# Causality of the hybridisation function and the generalised cavity form

## Definitions and statement

A periodic lattice has $n$ orbitals per cell and a one-particle Hamiltonian $\varepsilon_k$, an $n\times n$ Hermitian matrix that is bounded in $k$ and independent of energy. Angle brackets denote the average over the Brillouin zone, or over the $N$ wave vectors of a finite periodic lattice, with $\langle 1\rangle=1$. The complex energy $z$ is measured from the chemical potential $\mu$, and $y=\operatorname{Im}z$ is positive. For a square matrix, $\operatorname{Im}F=(F-F^\dagger)/2i$, and inequalities between Hermitian matrices refer to their quadratic forms.

A function $F(z)$ is called **causal** if it is analytic for $y>0$ and $\operatorname{Im}F\le0$ there; $-F$ is then a matrix Herglotz function. A term $\rho/(z-\omega)$ with real $\omega$ and Hermitian weight $\rho$ has imaginary part $-y\rho/|z-\omega|^2$. A finite sum of such terms with distinct poles is therefore causal if every weight is positive semidefinite. If one weight is not, the sum violates the inequality just above that pole.

The lattice Green's function is taken to be causal with unit spectral weight:

$$G_k(z)=\int\frac{dA_k(\omega)}{z-\omega},\qquad dA_k\ge0,\qquad\int dA_k=1. \tag{1}$$

Its imaginary part, $-y\int dA_k/|z-\omega|^2$, is negative definite. A matrix $F$ with negative definite imaginary part is invertible, because $Fx=0$ would give $x^\dagger(\operatorname{Im}F)x=0$. The self-energy and the local Green's function $g=G_{\rm loc}$ are defined by

$$G_k^{-1}=z+\mu-\varepsilon_k-\Sigma_k(z),\qquad g=\langle G\rangle. \tag{2}$$

An impurity with level matrix $\langle\varepsilon\rangle$, hybridisation function $\Delta$ and self-energy $\Sigma_{\rm imp}$ has the inverse Green's function $z+\mu-\langle\varepsilon\rangle-\Delta-\Sigma_{\rm imp}$. A bath of real levels $\omega_j$, coupled to it by column vectors $V_j$, gives $\Delta=\sum_jV_jV_j^\dagger/(z-\omega_j)$. A hybridisation function must thus be causal to be represented by such a bath.

Equating the impurity Green's function to $g$, and $\Sigma_{\rm imp}$ to $\langle\Sigma\rangle$, gives the **Dyson form**

$$\Delta_D=z+\mu-\langle\varepsilon\rangle-\langle\Sigma\rangle-g^{-1}. \tag{3}$$

The **generalised cavity form** is

$$\Delta=\langle\varepsilon G\varepsilon\rangle-\langle\varepsilon G\rangle\,g^{-1}\langle G\varepsilon\rangle. \tag{4}$$

The result to be derived has four parts.

- **(a)** $\Delta$ is causal for every $G_k$ of the form (1).
- **(b)** Its tail is $\Delta\simeq(\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2)/z$ as $z=iy\to i\infty$.
- **(c)** If $\Sigma$ is independent of $k$, then $\Delta_D=\Delta$.
- **(d)** If $\Sigma$ depends on $k$, then $\Delta_D$ can be non-causal although every $\Sigma_k$ and every $G_k$ is causal.

### The square-lattice model

Part (d) needs one counterexample. Take a model two-dimensional channel with one band on a square lattice of unit spacing, nearest-neighbour hopping $-t$ with $t>0$, and $\mu=0$. Its self-energy is assumed to have one pole:

$$\varepsilon_k=-4t\gamma_k,\qquad\Sigma_k=\frac{W_k}{z},\qquad W_k=a+b\gamma_k,\qquad\gamma_k=\frac{\cos k_x+\cos k_y}{2}, \tag{5}$$

with $0<b<a$. In real space this self-energy is $a/z$ on each site and $b/4z$ on each nearest-neighbour bond. Numerical values below use the assumed parameters $a/t^2$ = 4 and $b/t^2$ = 3.

Since $W_k\ge a-b>0$, each $\Sigma_k$ is causal. The Green's function is

$$G_k=\frac{z}{z^2-\varepsilon_kz-W_k}=\frac{1}{E_+-E_-}\left(\frac{E_+}{z-E_+}-\frac{E_-}{z-E_-}\right),$$

where $E_\pm=\tfrac12\big(\varepsilon_k\pm\sqrt{\varepsilon_k^2+4W_k}\big)$. The product $E_+E_-=-W_k$ is negative, so both weights are positive. They add to one, and (1) holds. On the infinite lattice, and on periodic square lattices of at least three sites a side, $\langle\gamma\rangle=0$ and $\langle\gamma^2\rangle=\tfrac14$. Hence $\langle\Sigma\rangle=a/z$, and the variance of $\varepsilon_k$ is $4t^2$.

Both derivations will meet the harmonic mean of $W_k$,

$$W_h=\langle 1/W\rangle^{-1}<a. \tag{6}$$

The inequality is the Cauchy–Schwarz inequality $\langle W\rangle\langle1/W\rangle\ge1$, which is strict because $W_k$ is not constant.

## First derivation: Schur complement of a Herglotz matrix

### Causality

Collect the four averages of (4) in one $2n\times2n$ matrix. With the $n\times2n$ matrix $T_k=(1\;\;\varepsilon_k)$ and $\varepsilon_k^\dagger=\varepsilon_k$,

$$M(z)=\langle T^\dagger GT\rangle=\begin{pmatrix}g&\langle G\varepsilon\rangle\\ \langle\varepsilon G\rangle&\langle\varepsilon G\varepsilon\rangle\end{pmatrix}. \tag{7}$$

By (1) and the Cauchy–Schwarz inequality, no entry of $G_k$ exceeds $1/y$ in modulus. Since $\varepsilon_k$ is bounded, $M$ is an average of analytic functions that are uniformly bounded on compact parts of the half-plane, and it is analytic. For any rectangular matrix $T$,

$$\operatorname{Im}(T^\dagger FT)=T^\dagger(\operatorname{Im}F)\,T, \tag{8}$$

and an average with positive weights preserves a matrix inequality. It follows that $\operatorname{Im}M\le0$, so that $-M$ is a Herglotz function.

The upper left block has $\operatorname{Im}g=\langle\operatorname{Im}G\rangle$, which is negative definite. Thus $g$ is invertible in the whole half-plane and $g^{-1}$ is analytic. The function $\Delta$ of (4) is the Schur complement of this block in $M$, and it is analytic as well.

To find the sign of its imaginary part, define

$$X=g^{-1}\langle G\varepsilon\rangle,\qquad Z=\begin{pmatrix}-X\\1\end{pmatrix}.$$

This choice of $X$ makes the upper block of $MZ$ vanish:

$$MZ=\begin{pmatrix}-gX+\langle G\varepsilon\rangle\\-\langle\varepsilon G\rangle X+\langle\varepsilon G\varepsilon\rangle\end{pmatrix}=\begin{pmatrix}0\\\Delta\end{pmatrix}.$$

Multiplication from the left by $Z^\dagger=(-X^\dagger\;\;1)$ leaves $Z^\dagger MZ=\Delta$. Because $T_kZ=\varepsilon_k-X$, this reads

$$\Delta=\big\langle(\varepsilon-X)^\dagger\,G\,(\varepsilon-X)\big\rangle. \tag{9}$$

The matrix $X$ depends on $z$, but (8) is an algebraic identity that holds at each $z$ separately. Applied to (9), it gives

$$\operatorname{Im}\Delta=\big\langle(\varepsilon-X)^\dagger\,(\operatorname{Im}G)\,(\varepsilon-X)\big\rangle\le0. \tag{10}$$

This proves (a). For one band the right side is $\langle|\varepsilon-X|^2\operatorname{Im}G\rangle$, which is strictly negative unless the band is flat.

### The tail

On the imaginary axis $|z/(z-\omega)|\le1$, and $z/(z-\omega)\to1$ as $y\to\infty$. Dominated convergence, first in $\omega$ and then in $k$, gives $zG_k\to1$ and

$$zM\to\begin{pmatrix}1&\langle\varepsilon\rangle\\\langle\varepsilon\rangle&\langle\varepsilon^2\rangle\end{pmatrix}.$$

The Schur complement of $zM$ is $z\Delta$, and it is a continuous function of the blocks wherever the upper left block is invertible. Therefore

$$\lim_{y\to\infty}iy\,\Delta(iy)=\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2, \tag{11}$$

which is (b). By the Herglotz representation theorem, a causal function for which $y\Delta(iy)$ stays bounded as $y\to\infty$ has the form $\int d\rho(\omega)/(z-\omega)$ with a positive matrix measure $d\rho$. Its total weight is the limit (11), which contains no reference to the self-energy.

### Comparison with the Dyson form

For two $k$-dependent matrices $p$ and $q$, define the bilinear expression

$$\mathcal S(p,q)=\langle pGq\rangle-\langle pG\rangle\,g^{-1}\langle Gq\rangle,$$

so that $\Delta=\mathcal S(\varepsilon,\varepsilon)$. If $p$ is independent of $k$, it comes out of both averages on the left, and $\mathcal S=p\langle Gq\rangle-p\,g\,g^{-1}\langle Gq\rangle=0$. The same happens on the right for constant $q$. Adding a $k$-independent matrix to either argument therefore leaves $\mathcal S$ unchanged, even if that matrix depends on $z$ and does not commute with $G_k$.

Now put $p=q=G^{-1}$. The definition gives

$$\mathcal S(G^{-1},G^{-1})=\langle G^{-1}\rangle-g^{-1}=\Delta_D,$$

where the last step uses (2) and (3). In each argument $G^{-1}=z+\mu-(\varepsilon+\Sigma)$. The constant $z+\mu$ drops out and the two minus signs cancel:

$$\Delta_D=\mathcal S(\varepsilon+\Sigma,\;\varepsilon+\Sigma). \tag{12}$$

A local self-energy is one more constant and drops out too, which proves (c). In general, with the non-local part $\sigma_k=\Sigma_k-\langle\Sigma\rangle$,

$$\Delta_D-\Delta=\mathcal S(\varepsilon,\sigma)+\mathcal S(\sigma,\varepsilon)+\mathcal S(\sigma,\sigma).$$

If $\sigma_k$ is bounded, Hermitian and independent of $z$, then (a) applies with $\varepsilon+\sigma$ in place of $\varepsilon$, and $\Delta_D$ is still causal. If $\sigma_k(z)$ is not Hermitian, the factor to the left of $G$ in (12) is no longer the adjoint of the factor to its right, and the step from (9) to (10) is not available.

### The square lattice

For the model (5), write

$$G_k=\frac1{\zeta-\tau\gamma_k},\qquad\zeta=z-\frac az,\qquad\tau=\frac bz-4t.$$

The $k$-dependent parts of $\varepsilon$ and of $\varepsilon+\Sigma$ are $-4t\gamma$ and $\tau\gamma$. Bilinearity gives $\Delta=16t^2\mathcal S(\gamma,\gamma)$ and $\Delta_D=\tau^2\mathcal S(\gamma,\gamma)$, so that

$$\Delta_D=\zeta-\frac1g=\left(1-\frac{b}{4tz}\right)^2\Delta. \tag{13}$$

The prefactor tends to one at large $z$, and the two forms share the tail $4t^2/z$. At small $z$, $G_k=-z/W_k+O(z^2)$ uniformly in $k$, because $W_k\ge a-b$. Then $1/g=-W_h/z+O(1)$, and (13) gives

$$\Delta_D=-\frac{a-W_h}{z}+O(1),\qquad\Delta=-\frac{16t^2(a-W_h)}{b^2}\,z+O(z^2). \tag{14}$$

By (6), $\operatorname{Im}\Delta_D(iy)$ grows as $+(a-W_h)/y$ when $y\to0$. This proves (d), for every $b$ in the range $0<b<a$. In the same limit $\operatorname{Im}\Delta(iy)$ approaches zero from below, as (10) requires.

On the infinite lattice $g$ has a closed form. Put $k_x=\alpha+\beta$ and $k_y=\alpha-\beta$. Then $\gamma=\cos\alpha\cos\beta$, and independent uniform angles $\alpha,\beta$ cover the zone uniformly. The average of $G$ over $\beta$ is $\zeta^{-1}(1-m\cos^2\alpha)^{-1/2}$ with $m=\tau^2/\zeta^2$. The average over $\alpha$, and the same two steps applied to $1/W$, yield

$$g=\frac{2K(m)}{\pi\zeta},\qquad W_h=\frac{\pi a}{2K(b^2/a^2)},\qquad K(m)=\int_0^{\pi/2}\frac{d\alpha}{\sqrt{1-m\cos^2\alpha}}. \tag{15}$$

The principal branch applies: for $y>0$, $\zeta-\tau\gamma$ does not vanish anywhere on $-1\le\gamma\le1$, which keeps $m$ off the cut $[1,\infty)$.

With the assumed parameters, $W_h/t^2$ = 3.29, and the pole of $\Delta_D$ at the origin has the weight −0.712 $t^2$. Equations (13) and (15) give the following values at $z=iy$.

| $y/t$ | $\operatorname{Im}\Delta/t$ | $\operatorname{Im}\Delta_D/t$ |
|---|---|---|
| 0.250 | −0.282 | 1.96 |
| 0.500 | −0.469 | 0.255 |
| 1 | −0.678 | −0.525 |
| 2 | −0.788 | −0.759 |
| 8 | −0.442 | −0.439 |

The cavity form has a negative imaginary part in every row. The Dyson form violates causality in the first two.

The distance $y$ from the real axis varies continuously in the figure, which shows the imaginary parts of both forms at $z=iy$ on the infinite lattice, for $a/t^2$ = 4 and $b/t^2$ = 3. At large $y$ the curves merge into the common tail $-4t^2/y$. As $y$ decreases, $\operatorname{Im}\Delta$ stays negative and turns back towards zero, whereas $\operatorname{Im}\Delta_D$ changes sign between $y/t$ = 1 and 0.5 and then grows because of the pole of negative weight at the origin.

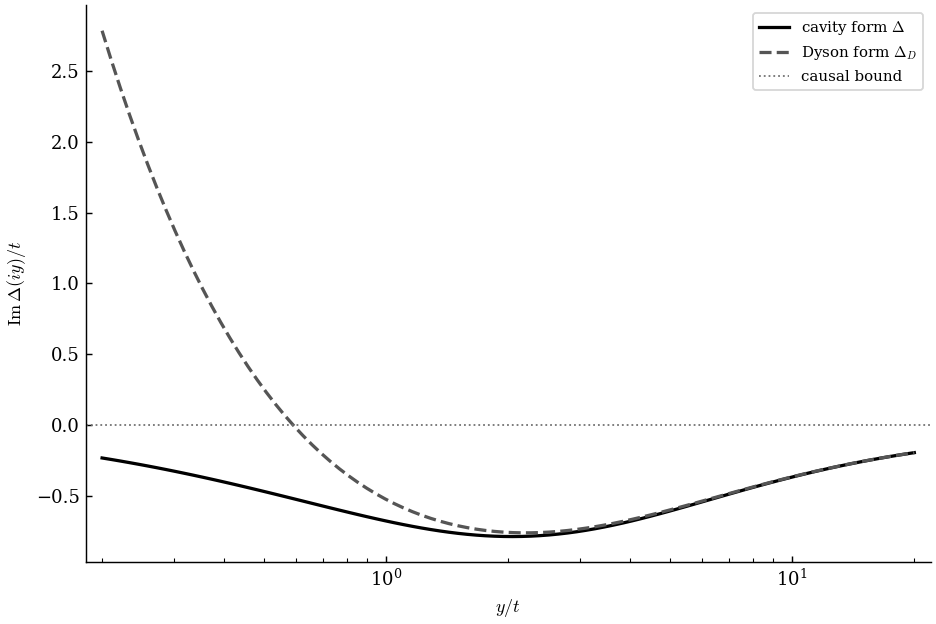

## Second derivation: removing a site from an enlarged lattice

This route constructs a bath whose hybridisation function is (4). It takes a finite lattice of $N$ cells and a finite number of poles at each wave vector:

$$G_k(z)=\sum_\ell\frac{u_{k\ell}u_{k\ell}^\dagger}{z-E_{k\ell}},\qquad\sum_\ell u_{k\ell}u_{k\ell}^\dagger=1. \tag{16}$$

The $u_{k\ell}$ are column vectors with $n$ components. A pole whose weight has rank greater than one is written as several terms.

### A Hamiltonian that reproduces the Green's function

The matrix with rows $u_{k\ell}^\dagger$ has $n$ orthonormal columns, by the sum rule in (16). Complete them to a unitary matrix $U_k$ and set $H_k=U_k^\dagger\operatorname{diag}(E_{k\ell})\,U_k$. The upper left $n\times n$ block of $(z-H_k)^{-1}$ is then $G_k$. Name the blocks of this Hermitian matrix as follows:

$$H_k=\begin{pmatrix}\varepsilon_k-\mu+\Sigma_k^\infty&L_k^\dagger\\L_k&\Omega_k\end{pmatrix}.$$

The first block row belongs to the physical orbitals and the second to auxiliary orbitals. Eliminating the auxiliary components and comparing with (2) gives

$$\Sigma_k(z)=\Sigma_k^\infty+L_k^\dagger(z-\Omega_k)^{-1}L_k. \tag{17}$$

Let $H$ be the direct sum of all the $H_k$, with resolvent $R=(z-H)^{-1}$. Define two matrices $f$ and $w$, each with $n$ columns, by their components at wave vector $k$:

$$f_k=\frac1{\sqrt N}\begin{pmatrix}1\\0\end{pmatrix},\qquad w_k=\frac1{\sqrt N}\begin{pmatrix}\varepsilon_k\\0\end{pmatrix}.$$

The columns of $f$ are the physical orbitals of the cell at the origin. Those of $w$ are the states that the one-particle Hamiltonian produces from them. Their overlaps are $f^\dagger f=1$, $f^\dagger w=\langle\varepsilon\rangle$ and $w^\dagger w=\langle\varepsilon^2\rangle$, and the four averages become matrix elements of one resolvent:

$$f^\dagger Rf=g,\quad f^\dagger Rw=\langle G\varepsilon\rangle,\quad w^\dagger Rf=\langle\varepsilon G\rangle,\quad w^\dagger Rw=\langle\varepsilon G\varepsilon\rangle. \tag{18}$$

### The cavity

Remove the physical orbitals at the origin with the projector $Q=1-ff^\dagger$. The cavity Hamiltonian is $QHQ$, acting on the range of $Q$. It is Hermitian, so it has real levels $\omega_j$ and orthonormal eigenvectors $\psi_j$. Its resolvent is

$$R_c=\sum_j\frac{\psi_j\psi_j^\dagger}{z-\omega_j},$$

and it satisfies $f^\dagger R_c=0$, $R_cf=0$ and $Q(z-H)R_c=Q$. Insert $1=Q+ff^\dagger$ in front of $(z-H)R_c$:

$$(z-H)R_c=Q-ff^\dagger HR_c=1-fJ,\qquad J=f^\dagger(1+HR_c).$$

Multiplication by $R$ from the left gives $R_c=R-RfJ$. A further multiplication by $f^\dagger$ annihilates the left side and leaves $f^\dagger R=gJ$. Multiply this last equation from the right by $(z-H)f$. The left side becomes the unit matrix, and $R_cf=0$ simplifies the right side:

$$1=g\,\big(z-f^\dagger Hf-f^\dagger HR_cHf\big). \tag{19}$$

Thus $g$ is invertible, $J=g^{-1}f^\dagger R$, and

$$R_c=R-Rf\,g^{-1}f^\dagger R. \tag{20}$$

Between physical orbitals in cells $r$ and $r'$, (20) is $G^c_{rr'}=G_{rr'}-G_{r0}\,g^{-1}G_{0r'}$, the propagator of the lattice with a cavity at the origin.

### Causality and the tail

Take the matrix element of (20) between $w^\dagger$ and $w$. By (18) the right side is the expression (4), so

$$\Delta=w^\dagger R_cw=\sum_j\frac{V_jV_j^\dagger}{z-\omega_j},\qquad V_j=w^\dagger\psi_j. \tag{21}$$

The generalised cavity form thus describes a hop out of the origin, propagation in the cavity, and a hop back. Its poles are real and its weights $V_jV_j^\dagger$ are positive semidefinite, which proves (a).

The eigenvectors are complete in the range of $Q$, so the weights add up to

$$\sum_jV_jV_j^\dagger=w^\dagger Qw=w^\dagger w-w^\dagger f\,f^\dagger w=\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2. \tag{22}$$

Expanding the finite sum (21) for large $z$ shows that (22) is the coefficient of $1/z$. This proves (b).

### The Dyson form as a difference

Insert $g^{-1}$ from (19) into (3), and use $f^\dagger Hf=\langle\varepsilon\rangle-\mu+\langle\Sigma^\infty\rangle$ together with (17). The terms $z$, $\mu$, $\langle\varepsilon\rangle$ and $\langle\Sigma^\infty\rangle$ cancel:

$$\Delta_D=f^\dagger HR_cHf-\big\langle L^\dagger(z-\Omega)^{-1}L\big\rangle. \tag{23}$$

This is a difference of two causal functions. It is causal if the first term supplies, at each pole of the second, at least the weight that is subtracted.

Suppose that $\Sigma$ is local. By (17), the blocks $\Sigma^\infty$, $L$ and $\Omega$ found at one wave vector then serve for all wave vectors. Let the columns of $s$ be the auxiliary orbitals at the origin, with components $s_k=N^{-1/2}\binom{0}{1}$. The block form of $H_k$ gives

$$Hf=w+f(\Sigma^\infty-\mu)+sL,\qquad Hs=fL^\dagger+s\Omega.$$

The second relation shows that $QHs=s\Omega$: once the physical orbitals at the origin are removed, their auxiliary partners are disconnected from the rest of the lattice. Hence $R_cs=s(z-\Omega)^{-1}$ and, since the cavity Hamiltonian is Hermitian, $s^\dagger R_c=(z-\Omega)^{-1}s^\dagger$. With $s^\dagger w=0$, $s^\dagger s=1$ and $R_cf=0$, the first relation leads to

$$f^\dagger HR_cHf=(w+sL)^\dagger R_c(w+sL)=\Delta+L^\dagger(z-\Omega)^{-1}L.$$

The last term cancels the subtraction in (23), and (c) follows.

### The square lattice

The model (5) needs one auxiliary orbital per site:

$$H_k=\begin{pmatrix}\varepsilon_k&\sqrt{W_k}\\\sqrt{W_k}&0\end{pmatrix}.$$

The subtracted term in (23) is $a/z$. To find the weight of the first term at $z=0$, look for a cavity eigenvector $\psi$ with level zero. The condition $QH\psi=0$ means $H\psi=cf$ for some number $c$. With physical components $\phi_k$ and auxiliary components $\chi_k$, it reads

$$\varepsilon_k\phi_k+\sqrt{W_k}\,\chi_k=\frac c{\sqrt N},\qquad\sqrt{W_k}\,\phi_k=0.$$

Since $W_k>0$, the solution is unique up to a factor: $\phi_k=0$ and $\chi_k=c/\sqrt{NW_k}$. It is orthogonal to $f$, as a cavity state must be, and normalisation fixes $|c|^2=W_h$.

Its weight in the first term of (23) is $|f^\dagger H\psi|^2=|c|^2=W_h$. The net weight of $\Delta_D$ at the origin is therefore $W_h-a$, which is negative by (6). This proves (d). The same state has $w^\dagger\psi=0$, because it has no physical component, so $\Delta$ has no pole at the origin. Both conclusions agree with (14).

On a $4\times4$ lattice, $\gamma_k$ takes the values $1,\tfrac12,0,-\tfrac12,-1$ with multiplicities $1,4,6,4,1$. The vectors whose components depend on $k$ through $\gamma_k$ alone form a ten-dimensional space that contains $f$ and $w$ and is invariant under $H$. Removing $f$ leaves nine cavity levels. The table lists them for the assumed parameters, with the weights $\rho_j=|w^\dagger\psi_j|^2$ of $\Delta$ and the weights $\rho_j^D$ of $\Delta_D$. By (23), the latter are $|f^\dagger H\psi_j|^2$, reduced by $a$ for the level at zero.

| $\omega_j/t$ | $\rho_j/t^2$ | $\rho_j^D/t^2$ |
|---|---|---|
| −5.12 | 0.542 | 0.713 |
| −2.97 | 0.842 | 1.32 |
| −1.21 | 0.429 | 1.13 |
| −0.285 | 0.0448 | 0.590 |
| 0 | 0 | −0.781 |
| 1.34 | 0.141 | 0.0272 |
| 1.67 | 0.475 | 0.145 |
| 2.50 | 0.887 | 0.435 |
| 4.07 | 0.639 | 0.425 |

Each set of weights adds up to $4t^2$, so the sum rule does not reveal the negative weight. At the non-zero levels $\rho_j^D=(1-b/4t\omega_j)^2\rho_j$, as (13) of the first derivation requires.

## What each route assumes

**Common premises.** Both routes use a Hermitian, energy-independent $\varepsilon_k$, an average with positive weights, and the positivity of $dA_k$ at each wave vector. Neither uses a self-consistency condition or any information on how $\Sigma_k$ was obtained. The order of the matrix factors is kept throughout, so $\varepsilon_k$, $\Sigma_k$ and $G_k$ need not commute. Part (c) adds the locality of $\Sigma$, and the counterexample adds $0<b<a$.

**The Schur-complement route** needs a bounded $\varepsilon_k$ and the representation (1), with no restriction on the kind of spectrum. It covers infinite lattices, continua and spectral functions without finite higher moments; the comparison (12) also requires $\langle\Sigma\rangle$ to exist. The unit normalisation fixes the coefficient of the tail, whereas the sign in (10) follows from that of $\operatorname{Im}G_k$. The tail is obtained as a limit along the imaginary axis. The existence of a bath measure rests on the Herglotz representation theorem, and the argument does not construct the bath.

**The cavity route** needs a finite lattice and finitely many poles, and it uses the unit normalisation at the outset, to build $U_k$. Its tool is the spectral theorem for finite Hermitian matrices. It yields the bath levels and couplings themselves, and an expansion in $1/z$ that converges in every direction for $|z|>\max_j|\omega_j|$. An infinite system requires a further limit: the inequality $\operatorname{Im}\Delta\le0$ carries over if the four averages in (18) converge and the limit of $g$ is invertible.

**The scope of the conclusion.** Both routes establish the causality of $\Delta$, and this does not imply the causality of the impurity self-energy that reproduces $g$ with that bath. By (3), this self-energy is

$$\Sigma_{\rm imp}=z+\mu-\langle\varepsilon\rangle-\Delta-g^{-1}=\langle\Sigma\rangle+\Delta_D-\Delta.$$

For a local self-energy it equals $\Sigma$, by (c). In the square-lattice model its weight at a non-zero cavity level is $[(1-b/4t\omega_j)^2-1]\rho_j$, which is negative when $\rho_j>0$ and $\omega_j>b/8t$. With the assumed parameters, the four positive levels of the $4\times4$ lattice meet these conditions. On that lattice and with those parameters, matching $g$ with the causal self-energy $\langle\Sigma\rangle$ requires a non-causal hybridisation function, and matching it with the causal hybridisation function (4) requires a non-causal impurity self-energy.